ELECTRON COUNTING FOR SELENIUM ON Ga-TERMINATED GaAs(001)

RESULT

A full monolayer of bridging Se lacks 1/2 electron per 1×1 cell. Each Se–Se dimer has 1 electron in excess. With half of the Se atoms in dimers the two balance, and the electrons suffice to fill every bond and every lone pair. The layer then has no partly filled states, provided that the highest of these states lies below the lowest remaining state. The count supplies the right number of electrons; the order of the levels decides where they go.

1. PREMISES AND CONVENTIONS

P1. The last substrate layer is a complete, unreconstructed Ga plane. Each 1×1 cell holds one Ga atom, with two bonds to As below and two broken bonds above.

P2. Coverage is one Se atom per 1×1 cell. Each Se atom binds to two Ga atoms, and each Ga atom to two Se atoms.

P3. A Se atom is either bridging (no Se–Se bond) or part of a dimer (one Se–Se bond). Dimerisation keeps all Ga–Se bonds.

P4. Valence electrons: Ga 3, As 5, Se 6. Each atom has four valence orbitals, written as hybrids. A bond or a lone pair holds 2 electrons.

P5. Electrons are independent, levels are spin-degenerate, and filling is that of the ground state. The far face of the crystal is saturated. Up to section 6 the substrate is undoped and exchanges no charge with the layer.

Sign convention:

x = (electrons supplied) − (electrons needed to fill all bonds and lone pairs).

Thus x < 0 is a deficit and x > 0 an excess. S also has 6 valence electrons, so under the same premises every count below holds for S as well.

2. WHAT THE Ga PLANE SUPPLIES

In bulk GaAs each atom has four equivalent bonds. Sharing its valence electrons equally among them,

Ga gives 3/4 per bond, As gives 5/4 per bond, 3/4 + 5/4 = 2.

So each bulk bond is full. A surface Ga atom spends 2 · 3/4 = 3/2 electrons on its two bonds to As. It keeps

3 − 3/2 = 3/2 electrons per 1×1 cell   (1)

for its two broken bonds.

3. THE TWO MOTIFS

Bridging atom, one 1×1 cell.

Supplied: 6 from Se and 3/2 from Ga, together 15/2.
Needed:
– two Ga–Se bonds: 4
– two lone pairs, since two of the four Se orbitals are in bonds: 4
Sum: 8.

x_B = 15/2 − 8 = −1/2 per bridging atom.   (2)

Dimer, two 1×1 cells.

Supplied: 2 · 15/2 = 15.
Needed:
– four Ga–Se bonds: 8
– one Se–Se bond: 2
– one lone pair on each Se, since three of its four orbitals are in bonds: 4
Sum: 14.

x_D = 15 − 14 = +1 per dimer.   (3)

Why the sign changes: forming the dimer turns two lone-pair orbitals, which need 4 electrons, into one bonding orbital, which needs 2, and one antibonding orbital, which is to stay empty. The need falls by 2 for two atoms. The deficit of 1 shared by two bridging atoms becomes an excess of 1.

Consequence for the two uniform layers. A spin-degenerate band holds 2 electrons per surface mesh when full. If every band is full or empty, the electron number per mesh is an even integer. The reference filling, with all bonds and lone pairs full, is even.
– 1×1 layer of bridging atoms: even number minus 1/2. Some band is partly filled.
– 2×1 layer of dimers: even number plus 1. Some band is partly filled.

4. THE MIXED LAYER

Let f be the fraction of Se atoms that belong to dimers. Per 1×1 cell there are f/2 dimers and 1 − f bridging atoms. Hence

x(f) = (f/2) · (+1) + (1 − f) · (−1/2) = f − 1/2.   (4)

The count balances at

f = 1/2.   (5)

Size of the mesh. Let a mesh contain N Se atoms and D dimers, so N − 2D atoms are bridging. Its excess is

X = D − (N − 2D)/2 = 2D − N/2.   (6)

X = 0 requires N = 4D. The smallest balanced mesh has four 1×1 cells, with one dimer and two bridging atoms.

Check on this mesh by direct addition.

Supplied: 4 · 6 + 4 · 3/2 = 30.
Needed:
– eight Ga–Se bonds: 16
– one Se–Se bond: 2
– four lone pairs on the two bridging atoms: 8
– two lone pairs on the dimer: 4
Sum: 30.

The dimer's extra electron covers the two missing halves on the bridging atoms. Equation (6) contains numbers of atoms and no positions, so the count does not select an arrangement within the mesh.

5. FROM THE COUNT TO THE FILLING

Divide all states into two sets.

Set F (to be filled): substrate valence states, Ga–Se bonding states, Se–Se bonding states, lone pairs.
Set E (to be empty): substrate conduction states, Ga–Se antibonding states, Se–Se antibonding states.

At x = 0 the number of electrons equals the capacity of F. Two cases follow.

(a) The top of F lies below the bottom of E. Filling from the lowest level upward uses all electrons on F. F is full, E is empty, and no state is partly filled.

(b) The top of F lies above the bottom of E. Start with F full and move one electron from the top of F to the bottom of E. The energy falls. So the filling with F full is not the ground state.

Electron counting therefore has to be joined by the level condition

top of F < bottom of E.   (7)

Levels without coupling between bonds

Let a Ga hybrid have energy g and a Se hybrid energy s, with s < g. Let v ≠ 0 couple the two hybrids of a Ga–Se bond, and let u > 0 be the magnitude of the coupling in a Se–Se bond. Hybrids are orthogonal, and other couplings are set to zero.

A Ga–Se bond has the matrix with diagonal g, s and off-diagonal v. Its characteristic equation is

(g − E)(s − E) − v² = 0.

With m = (g + s)/2, h = (g − s)/2 and r = √(h² + v²), the roots are

E₋ = m − r,   E₊ = m + r.   (8)

Since r > h,

E₋ < m − h = s,   E₊ > m + h = g > s.

A Se–Se bond has equal diagonal energies s, so its levels are s − u and s + u. A lone pair stays at s.

Order of the layer levels: E₋ and s − u lie below s; s + u and E₊ lie above s. The top layer level of F is the lone pair at s. The gap between the layer levels of F and E is

min(u, E₊ − s) > 0.   (9)

In this limit the layer levels satisfy (7). If the substrate valence states also lie below every state of E, and the substrate conduction states above every state of F, then (7) holds in full. The half-dimerised layer has no partly filled states.

A balanced layer that is still partly filled

Now let states in neighbouring meshes couple. Take the four-cell mesh, repeated along a row. Let one lone-pair orbital per mesh couple to its two equivalents along the row with strength t > 0, and let the Se–Se antibonding orbital do the same. All other couplings between meshes are zero. With k the phase from one mesh to the next, −π < k ≤ π, Bloch's theorem gives

L(k) = s + t(e^{ik} + e^{−ik}) = s + 2t cos k,
D(k) = s + u + 2t cos k.   (10)

The top of L is s + 2t, and the bottom of D is s + u − 2t. They overlap when

4t > u.   (11)

Assume that all other states of F lie below s + u/2 and all other states of E above it. At f = 1/2 there remain 2 electrons per mesh for L and D together.

Fermi level. Try E_F = s + u/2. Then

L(k) − E_F = 2t cos k − u/2,
D(π − k) − E_F = u/2 − 2t cos k.

The two differences are opposite in sign. For each k, apart from isolated points where both vanish, one of the two states is filled and the other is empty. That makes one filled orbital per mesh, or 2 electrons with spin, as required. So E_F = s + u/2 is the Fermi level.

Electrons in D. D(k) < E_F means cos k < −u/(4t). On 0 ≤ k ≤ π this is the interval from π − arccos(u/(4t)) to π. The negative values of k give the same fraction. With two spins,

n_D = (2/π) arccos(u/(4t)) per mesh, for 0 < u < 4t.   (12)

The same number is missing from L. At u = 4t, n_D = 0; for u < 4t it is positive. Thus both bands are partly filled although x = 0. This example shows that condition (7) cannot be dropped.

The plot below shows the two bands of (10) for t = u/2, with energies measured from s in units of u. Around k = 0 the lone-pair band L rises above the Fermi level and is empty there, while towards k = ±π the antibonding band D dips below it and is filled.

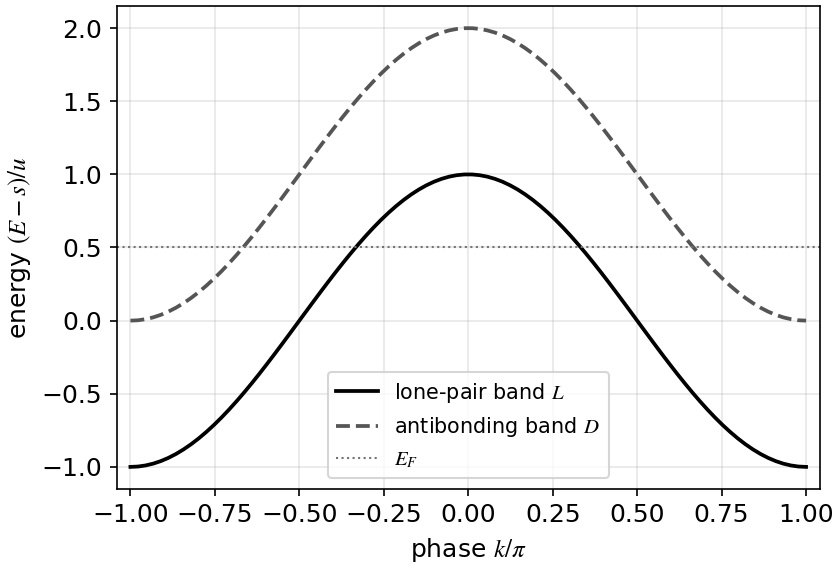

6. A SMALL DEFICIT FILLED BY AN n-TYPE SUBSTRATE

Now allow exchange with a doped substrate. Let

f = 1/2 − δ,   0 < δ ≤ 1/2.

By (4) the layer lacks δ electrons per 1×1 cell. Donors in the substrate can supply them. The limit is set by the band bending that this transfer creates.

Additional premises:
– The donor density N_D is uniform. All donors are ionised for 0 < z < W, with no mobile carriers there. Beyond W the substrate is neutral.
– The layer charge is uniform in the plane and sits at z = 0. The layer is neutral before the transfer.
– The lone pairs form one sharp level at energy λ ≥ 0 above the substrate valence edge at the surface. All other states of F lie below this level.
– The lowest empty layer state lies at or above the conduction edge at the surface.
– In the neutral substrate the Fermi level lies ζ > 0 below the conduction edge.

Let A be the area of the 1×1 cell, e > 0 the elementary charge, ε_r the static dielectric constant and ε₀ the vacuum permittivity.

Step 1: charge balance. If all lone pairs are filled, the layer takes up

n = δ/A   (13)

electrons per area. Neutrality requires n = N_D W.

Step 2: potential. In 0 < z < W the Poisson equation is

d²V/dz² = −e N_D/(ε_r ε₀).

With V = 0 and dV/dz = 0 at z = W,

V(z) = −e N_D (W − z)²/(2 ε_r ε₀).   (14)

An electron has potential energy −eV, so the bands rise towards the surface by

w = −eV(0) = e² N_D W²/(2 ε_r ε₀) = e² n²/(2 ε_r ε₀ N_D).   (15)

Step 3: filling condition. Let E_g be the band gap. At the surface the conduction edge lies ζ + w above the Fermi level. The Fermi level therefore lies E_g − ζ − w above the valence edge. All lone pairs can be filled if their level is not above the Fermi level:

λ ≤ E_g − ζ − w, that is, w ≤ E_g − ζ − λ.   (16)

The empty layer states stay empty, because they lie at or above the conduction edge, which is above the Fermi level.

Step 4: largest deficit. Put (15) into (16), solve for n, and use δ = nA:

δ_max = (A/e) √[2 ε_r ε₀ N_D (E_g − ζ − λ)],   (17)

for E_g > ζ + λ and when the right-hand side does not exceed 1/2.

For δ ≤ δ_max the substrate fills all lone pairs. For δ > δ_max it cannot. The Fermi level then stays at the sharp lone-pair level, the bending stays at w = E_g − ζ − λ, and

δ − δ_max   (18)

electrons per 1×1 cell remain missing.

7. NUMERICAL ILLUSTRATION: Se ON n-TYPE GaAs(001)

Task. A Se monolayer has the dimerised fraction f = 0.48. The substrate has N_D = 10¹⁷ cm⁻³. Can its donors fill all lone pairs?

Compiled values for GaAs at 300 K: E_g = 1.42 eV (Wing 2021) and ε_r = 12.87 (Rakita 2019).

Assumed model parameters: edge of the square 1×1 cell 0.4 nm, ζ = 0.04 eV, λ = 0.2 eV. The ground-state filling of P5 is kept, with the gap and dielectric constant at the stated temperature. The results belong to this model.

Deficit. δ = 1/2 − f = 0.020 electrons per cell. With A = 0.160 nm², complete filling needs

n = δ/A = 1.25 × 10¹³ cm⁻².

Supply. The largest band bending is

E_g − ζ − λ = 1.18 eV.

The donors then supply

n_max = δ_max/A = 1.30 × 10¹² cm⁻²

from a depletion width of 130 nm. Equation (17) gives

δ_max = 0.00207 electrons per cell.

Comparison. δ_max < δ, so the lone pairs cannot all be filled. The substrate covers 10.4 % of the deficit. The remaining deficit is

(δ − δ_max)/A = 1.12 × 10¹³ cm⁻².

For this doping the model fills all lone pairs from f = 0.4979 up to the balanced value f = 1/2.